\section*{Why does MRCISD miss additivity for two distant SiH$_2$ molecules when its CAS reference has it?}

I have two identical SiH$_2$ molecules, so far apart that I drop every interaction between them. Each has two active electrons in two orbitals: $n$, which lies in the molecular plane and is even under reflection in it, and $p$, which is odd. The CAS energy of the pair is twice the CAS energy of one molecule. The MRCISD energy of the pair is higher than twice the MRCISD energy of one. Where does the difference come from, how large is it for $M$ molecules, and is it true that the correlation energy grows as $\sqrt{M}$?

\section*{Answer}

The CAS reference is a product over the molecules, but MRCISD leaves out the products in which two molecules each have two electrons in external orbitals. In a model with one external function per molecule, coupled to the reference by $K$ at a gap $2D$, the correlation energy is $D-\sqrt{D^2+MK^2}$. The error starts as $+M(M-1)K^4/(2D)^3$. The growth as $\sqrt{M}$ is the limit of large $M$; for small $MK^2/D^2$ the growth is linear. The problems below build this up piece by piece.

\textbf{Model and conventions.} The Hamiltonian is $H=\sum_{i=1}^{M}h_i$, where $h_i$ acts on fragment $i$ alone. All orbitals are real, and orbitals of different fragments are orthogonal. Every fragment function used here has an even number of electrons, so antisymmetrised products have the same matrix elements of $H$ as plain products. Electrons outside the active space stay in fixed doubly occupied orbitals. ``Correlation energy'' means the energy relative to the CAS reference energy.

\subsection*{Problem 1: the reference is separable}

In one fragment, the configurations $n^2$ and $p^2$ have energies $0$ and $2\delta$ and a coupling $\kappa$, with $\delta,\kappa>0$. Find the lower CAS state $|0\rangle$ and show that the CAS energy of $M$ fragments is $M$ times that of one.

\textbf{Solution.} The open-shell configuration $np$ is odd under reflection in the molecular plane, while $n^2$ and $p^2$ are even. It therefore doesn't mix with them, and the even singlet problem is two-dimensional:
\begin{equation}
h=\begin{pmatrix}0&\kappa\\ \kappa&2\delta\end{pmatrix},\qquad
E_0=\delta-\sqrt{\delta^2+\kappa^2}.
\end{equation}
The first row of the eigenvalue equation fixes the ratio of the coefficients, which gives
\begin{equation}
|0\rangle=\cos\theta\,|n^2\rangle-\sin\theta\,|p^2\rangle,\qquad
\tan\theta=\frac{\sqrt{\delta^2+\kappa^2}-\delta}{\kappa}.
\label{eq:ref}
\end{equation}
The upper state is $|1\rangle=\sin\theta\,|n^2\rangle+\cos\theta\,|p^2\rangle$. It lies higher by $\omega=2\sqrt{\delta^2+\kappa^2}$.

The active space of $M$ fragments contains all products of $|0\rangle$ and $|1\rangle$. It also contains configurations with electrons moved between fragments, or with another spin or reflection symmetry on a fragment. $H$ conserves the electron number, spin and reflection symmetry of each fragment, so those configurations don't mix with the products. For $\Phi_0=|0\rangle_1|0\rangle_2\cdots|0\rangle_M$ we get
\begin{equation}
H\Phi_0=\sum_i h_i\Phi_0=ME_0\,\Phi_0 .
\end{equation}
Each $|1\rangle$ in place of a $|0\rangle$ costs $\omega>0$, so $\Phi_0$ is the lowest of the products. The reference energy is additive.

\subsection*{Problem 2: what MRCISD keeps}

Give each fragment one external function $|x\rangle$, with both active electrons in orbitals outside the active space. Let
\begin{equation}
\langle x|h|0\rangle=K,\qquad \langle x|h|1\rangle=0,\qquad \langle x|h|x\rangle=E_0+2D,
\end{equation}
with $K,D>0$. Which products belong to the MRCISD space, and what is the matrix that contains $\Phi_0$?

\textbf{Solution.} MRCISD contains the configurations reached from some reference configuration by moving at most two electrons. Reference configurations have no electron in external orbitals. A product with $k$ fragments in $|x\rangle$ has $2k$ of them, so $k$ is 0 or 1.

Let $\Phi_i$ be $\Phi_0$ with fragment $i$ moved to $|x\rangle$. Each $h_i$ changes one fragment, and $\Phi_i$ and $\Phi_j$ differ in two fragments when $i\neq j$. Measured from $ME_0$, the matrix elements are
\begin{equation}
\langle\Phi_0|H|\Phi_0\rangle=0,\qquad
\langle\Phi_i|H|\Phi_0\rangle=K,\qquad
\langle\Phi_i|H|\Phi_j\rangle=2D\,\delta_{ij}.
\label{eq:arrow}
\end{equation}
The space also holds products with some fragments in $|1\rangle$. Since $|1\rangle$ couples neither to $|0\rangle$ nor to $|x\rangle$, the set of fragments in $|1\rangle$ is conserved. The $M+1$ functions of \eqref{eq:arrow} thus form a closed block, even when the reference coefficients are free to relax.

\subsection*{Problem 3: the MRCISD energy}

Find the lowest eigenvalue of \eqref{eq:arrow}, and show that no other block lies lower.

\textbf{Solution.} $\Phi_0$ couples to one normalised combination of the excited functions,
\begin{equation}
|S\rangle=\frac{1}{\sqrt M}\sum_{i=1}^{M}\Phi_i,\qquad
\langle S|H|\Phi_0\rangle=\sqrt M\,K .
\end{equation}
The $M-1$ combinations orthogonal to $|S\rangle$ stay at $2D$. What remains is a two-level problem:
\begin{equation}
\begin{vmatrix}-E&\sqrt M K\\ \sqrt M K&2D-E\end{vmatrix}
=E^2-2DE-MK^2=0 .
\end{equation}
Its lower root is
\begin{equation}
E_M=D-W_M,\qquad W_M=\sqrt{D^2+MK^2}.
\label{eq:EM}
\end{equation}
A block with $s$ fragments in $|1\rangle$ has $M-s$ fragments left to excite. Its lowest root is $s\omega+D-\sqrt{D^2+(M-s)K^2}$. Both the first term and the negative root term rise with $s$, so $s=0$ gives the lowest energy.

\subsection*{Problem 4: the error and its sign}

Compare $E_M$ with the energy obtained when all products of $|0\rangle$ and $|x\rangle$ are allowed. Show that the difference is positive for $M>1$.

\textbf{Solution.} With all products allowed, the ground state is a product of fragment ground states. One fragment has the correlation energy $E_1=D-\sqrt{D^2+K^2}$, so the full energy is $ME_1$. The size-extensivity error is
\begin{equation}
\Delta_M=E_M-ME_1
=M\sqrt{D^2+K^2}-\sqrt{D^2+MK^2}-(M-1)D .
\label{eq:delta}
\end{equation}
To find its sign, write the energy per fragment without a difference of large terms:
\begin{equation}
\frac{E_M}{M}=-\frac{K^2}{D+W_M}.
\label{eq:per}
\end{equation}
$W_M$ grows with $M$, so $E_M/M$ is less negative than $E_1$ for $M>1$. Hence $\Delta_M>0$: MRCISD recovers too little correlation energy. For $M=1$ the error vanishes, because the MRCISD space then contains every function of the model.

\subsection*{Problem 5: which term is missing}

Write the equation for the coefficient of $\Phi_i$, once for the full product function and once for MRCISD. Locate the error in it.

\textbf{Solution.} The full ground state, with the coefficient of $\Phi_0$ set to 1, is
\begin{equation}
\prod_{i}\bigl(|0\rangle_i+t|x\rangle_i\bigr)
=\Phi_0+t\sum_i\Phi_i+t^2\sum_{i<j}\Phi_{ij}+\cdots
\end{equation}
Here $\Phi_{ij}$ has fragments $i$ and $j$ excited. Projection of the Schr\"odinger equation on $\Phi_0$ gives the energy $MKt$. Projection on $\Phi_i$ gives
\begin{equation}
K+2Dt+(M-1)Kt^2=(MKt)\,t .
\label{eq:full}
\end{equation}
The term with $M-1$ comes from the pairs $\Phi_{ij}$ that contain $i$. It cancels $M-1$ of the $M$ equal parts on the right, and leaves $K+2Dt=Kt^2$. This equation doesn't contain $M$, so the coefficient $t$ is that of a single fragment.

MRCISD has no pairs. With the coefficient $c$ in place of $t$, the same two projections give $E_M=MKc$ and
\begin{equation}
K+2Dc=MKc^2 .
\label{eq:ci}
\end{equation}
The right side still holds the correlation energy of all fragments. Its negative root is $c=-K/(D+W_M)$, while $t=-K/(D+W_1)$. Each fragment's excitation is thus damped by the presence of the others, although they don't interact with it.

\subsection*{Problem 6: the leading error}

Expand $\Delta_M$ for small $K$ at fixed $M$, and confirm the leading term by the perturbation energy of the missing pairs.

\textbf{Solution.} For $MK^2<D^2$ the binomial series of the root gives
\begin{equation}
E_M=-\frac{MK^2}{2D}+\frac{M^2K^4}{8D^3}-2\,\frac{M^3K^6}{(2D)^5}+\cdots
\end{equation}
The energy $ME_1$ has the same series with $M$ in place of $M^2$ and $M^3$. The second-order terms cancel in the difference:
\begin{equation}
\Delta_M=\frac{M(M-1)K^4}{(2D)^3}-2\,\frac{M(M^2-1)K^6}{(2D)^5}+\cdots
\label{eq:lead}
\end{equation}

For the check, take the diagonal of $H$ as the zeroth-order Hamiltonian and the couplings $K$ as the perturbation $V$. The first-order function is $\Psi_1=-\frac{K}{2D}\sum_i\Phi_i$. A pair $\Phi_{ij}$ lies at $4D$ and is reached from $\Phi_i$ and from $\Phi_j$, so
\begin{equation}
\langle\Phi_{ij}|V|\Psi_1\rangle=-\frac{K^2}{D},\qquad
\epsilon_{ij}=-\frac{(K^2/D)^2}{4D}=-\frac{K^4}{4D^3}.
\end{equation}
There are $M(M-1)/2$ pairs. Their total fourth-order energy is $-M(M-1)K^4/(8D^3)$, which is the leading term of \eqref{eq:lead} with the opposite sign. The leading error is the energy that the missing pairs would have supplied.

\subsection*{Problem 7: linear or square root?}

Treat $M$ as continuous and find the local exponent $q=d\ln|E_M|/d\ln M$. What happens to the correlation energy per fragment as $M$ grows?

\textbf{Solution.} From $|E_M|=W_M-D$ and $W_M\,dW_M/dM=K^2/2$,
\begin{equation}
q=\frac{1}{2}\,\frac{MK^2}{W_M(W_M-D)}
=\frac12\left(1+\frac{D}{W_M}\right),
\label{eq:q}
\end{equation}
where $MK^2=(W_M-D)(W_M+D)$ was used. The exponent falls from 1 at $MK^2/D^2\to0$ to $1/2$ at $MK^2/D^2\to\infty$. In the second limit $E_M\to-\sqrt M\,K$ to leading order.

The exponent has a second meaning. The normalised two-level ground state has the weight $1/(1+Mc^2)$ on $\Phi_0$. With $Mc^2=(W_M-D)/(W_M+D)$ this weight is $\frac{1}{2}(1+D/W_M)=q$. The growth thus turns from linear to square root as the weight of the reference falls from 1 to $1/2$.

By \eqref{eq:per}, $E_M/M$ tends to zero. The error per fragment, $\Delta_M/M$, therefore tends to $|E_1|$: for a large number of fragments, MRCISD loses the whole correlation energy per fragment.

\subsection*{Problem 8: two distant SiH$_2$ molecules}

Apply the result to your pair, with assumed parameters $\delta=2$ eV, $\kappa=1$ eV, $D=5$ eV and $K=1$ eV. Then raise the number of molecules.

\textbf{Solution.} The numbers belong to this model and not to real SiH$_2$. By \eqref{eq:ref}, the reference of each molecule has a weight of 0.0528 on $p^2$, and its CAS energy is $E_0=-0.2361$ eV relative to $n^2$. The pair has the reference energy $2E_0=-0.4721$ eV, with no error from the size of the system.

One molecule has the correlation energy $E_1=-99.02$ meV, and the pair has $E_2=-196.15$ meV. Twice the first is $-198.04$ meV, so
\begin{equation}
\Delta_2=E_2-2E_1=+1.887\ \mathrm{meV}.
\end{equation}
The leading term of \eqref{eq:lead} for the pair is $K^4/(4D^3)=2.000$ meV. It is larger than $\Delta_2$, in line with the negative sign of the next term.

The same error follows without the two-level reduction. Each molecule has the three functions $n^2$, $p^2$ and $x$, where $x$ couples to $n^2$ by $K\cos\theta$ and to $p^2$ by $-K\sin\theta$. The pair has nine products. MRCISD drops the one with $x$ on both molecules and keeps eight. The lowest eigenvalues of the two matrices are $-0.668288$ eV with eight products and $-0.670175$ eV with nine. Their difference is $\Delta_2$, so the one missing product accounts for the whole error of your pair.

For more molecules, \eqref{eq:EM}, \eqref{eq:delta} and \eqref{eq:q} give, with energies in eV:

\begin{center}
\begin{tabular}{rrrrr}
$M$ & $-E_M$ & $-ME_1$ & $\Delta_M$ & $q$\\
\hline
2 & 0.1962 & 0.1980 & 0.0019 & 0.981\\
10 & 0.9161 & 0.9902 & 0.0741 & 0.923\\
1000 & 27.0156 & 99.0195 & 72.0039 & 0.578
\end{tabular}
\end{center}

The change of regime is set by $MK^2=D^2$, which here means $M=25$. Your pair lies below it, near linear growth, and its error is the small fourth-order remainder. The last row lies above it, where the exponent is closer to $1/2$ than to 1 and more than half of the correlation energy is missing.

$M$ is varied in the figure on logarithmic axes, with $D=5$ eV and $K=1$ eV held fixed. The MRCISD correlation energy starts on the additive line $M|E_1|$, bends away from it gradually as $MK^2$ passes $D^2$, and approaches $\sqrt M\,K$ from below. The widening gap to the additive line is the size-extensivity error.

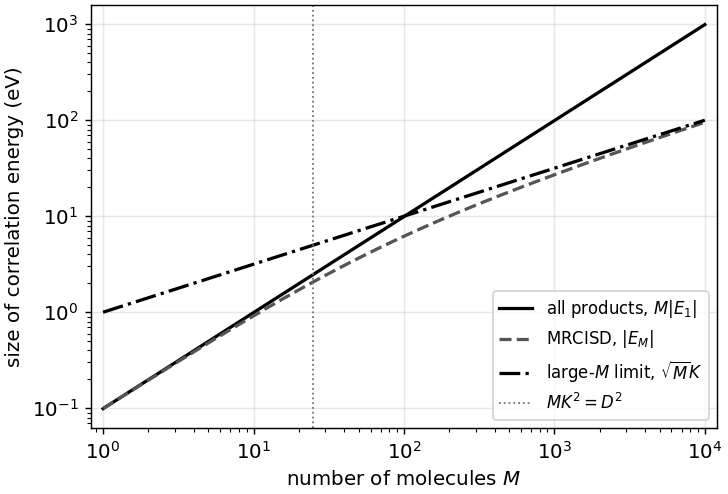

